Dear colleague,

The spacer rule for the Mg tail in your GaN emitter assumes that the crystal takes up Mg in proportion to the amount riding on its surface. Here I drop that assumption by giving the surface a finite number of sites.

Let $z$ be the thickness grown since Mg shut-off at the top of the base, $N(z)$ the buried Mg concentration, and $\sigma(z)$ the surface Mg per area. I take planar growth at constant temperature and rate, with $z$ continuous. After shut-off no Mg arrives or desorbs, and buried Mg stays put. Conservation then gives
\begin{equation}
\frac{d\sigma}{dz}=-N. \label{eq:balance}
\end{equation}
In a layer thick enough to exhaust the surface, the Mg per area beyond any plane therefore equals $\sigma$ at that plane.

Proportionality enters as $N=\sigma/L$, with a constant length $L$, and yields $N=N_0e^{-z/L}$. The spacer that reaches a target $N_t<N_0$, the total sheet density and the leftover beyond the spacer are
\begin{equation}
z_{\mathrm{lin}}=L\ln\frac{N_0}{N_t},\qquad \sigma_0=N_0L,\qquad \sigma_t=N_tL. \label{eq:rule}
\end{equation}

Now let the surface have $\sigma_s$ sites per area, each holding Mg or Ga, with Mg coverage $\theta=\sigma/\sigma_s$. Suppose it is in exchange equilibrium with the cation layer being buried, both being ideal mixtures. With $n$ cation sites per volume and $N\ll n$, the law of mass action gives $N/n=K\theta/(1-\theta)$, where $K$ is the equilibrium constant. Setting $L=\sigma_s/(nK)$,
\begin{equation}
u\equiv\frac{NL}{\sigma_s}=\frac{\theta}{1-\theta},\qquad \sigma=\frac{NL}{1+u}. \label{eq:isotherm}
\end{equation}
Proportionality is recovered as $u\to0$, so $L$ is the decay length of the far tail. I compare the two descriptions at equal $N_0$, $N_t$ and $L$.

Inserting (\ref{eq:isotherm}) into (\ref{eq:balance}) gives $L\,du/dz=-u(1+u)^2$. Integration from $u_0=N_0L/\sigma_s$ to $u_t=N_tL/\sigma_s$ gives the spacer $z_t$:
\begin{equation}
\begin{aligned}
z_t-z_{\mathrm{lin}}&=-L\int_{u_t}^{u_0}\frac{2+u}{(1+u)^2}\,du\\
&=-L\left[\ln\frac{1+u_0}{1+u_t}+\frac{u_0-u_t}{(1+u_0)(1+u_t)}\right].
\end{aligned} \label{eq:full}
\end{equation}
For $u_0\ll1$, the first corrections follow from (\ref{eq:full}) and (\ref{eq:isotherm}):
\begin{equation}
\begin{gathered}
z_t-z_{\mathrm{lin}}\simeq-\frac{2L^2(N_0-N_t)}{\sigma_s},\\
\sigma_0\simeq N_0L(1-u_0),\qquad \sigma_t\simeq N_tL(1-u_t).
\end{gathered}
\end{equation}
The integrand in (\ref{eq:full}) lies between 0 and 2, so the spacer shortens, by less than the first-order amount.

For a model emitter I assume $N_0=3.0 \times 10^{19}\,\mathrm{cm^{-3}}$, $L=50$ nm and $\sigma_s=1.0 \times 10^{15}\,\mathrm{cm^{-2}}$, and set the target at $N_t=1.0 \times 10^{17}\,\mathrm{cm^{-3}}$. Then $u_0=0.15$ and $z_{\mathrm{lin}}=285.2$ nm. The first correction removes $15$ nm. The full expression removes $13.5$ nm, or $4.7$\%, leaving $z_t=271.7$ nm. By (\ref{eq:isotherm}), the total falls from $1.50 \times 10^{14}$ to $1.30 \times 10^{14}\,\mathrm{cm^{-2}}$, while the leftover of $5.0 \times 10^{11}\,\mathrm{cm^{-2}}$ falls by $0.050$\%.

Your choice of slope matters more in this model. The local decay length is $-N/(dN/dz)=L/(1+u)^2$, which is $37.8$ nm at shut-off. Used in place of $L$ in (\ref{eq:rule}), it gives a spacer of $216$ nm, where Mg is still $3.1$ times the target. Take $L$ from the far tail instead: under these premises, (\ref{eq:rule}) then gives a spacer thick enough to meet your target.

The finite-site profile starts along the steep shut-off slope, then bends to run parallel to the proportional profile, just below it. The plot shows both for the model emitter, with $L=50$ nm and $u_0=0.15$, together with the exponential extrapolated from the slope at shut-off. That extrapolation meets the target too early, at 216 nm, whereas the proportional rule's 285.2 nm lies safely beyond $z_t=271.7$ nm.

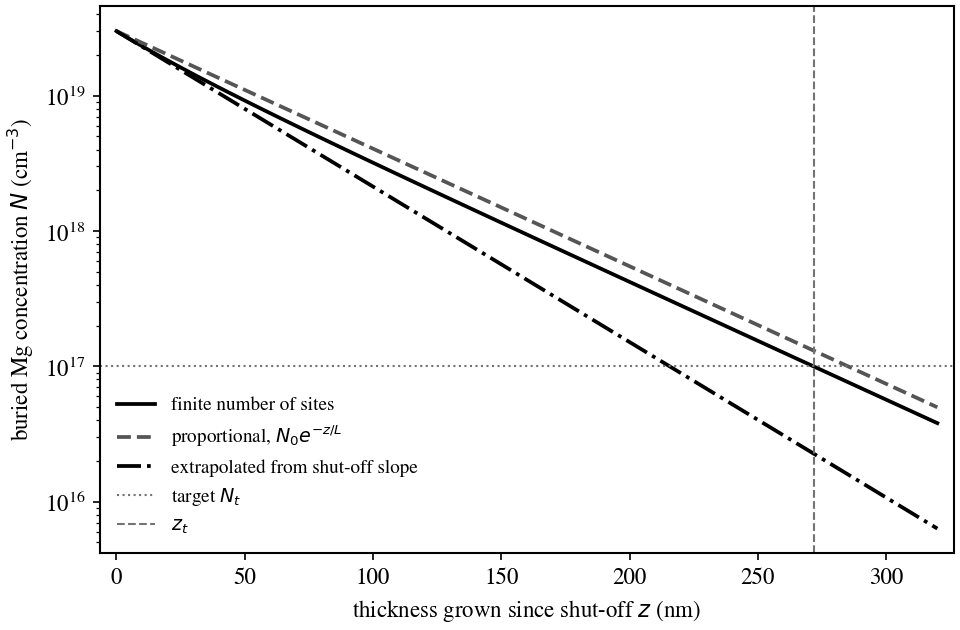

With best regards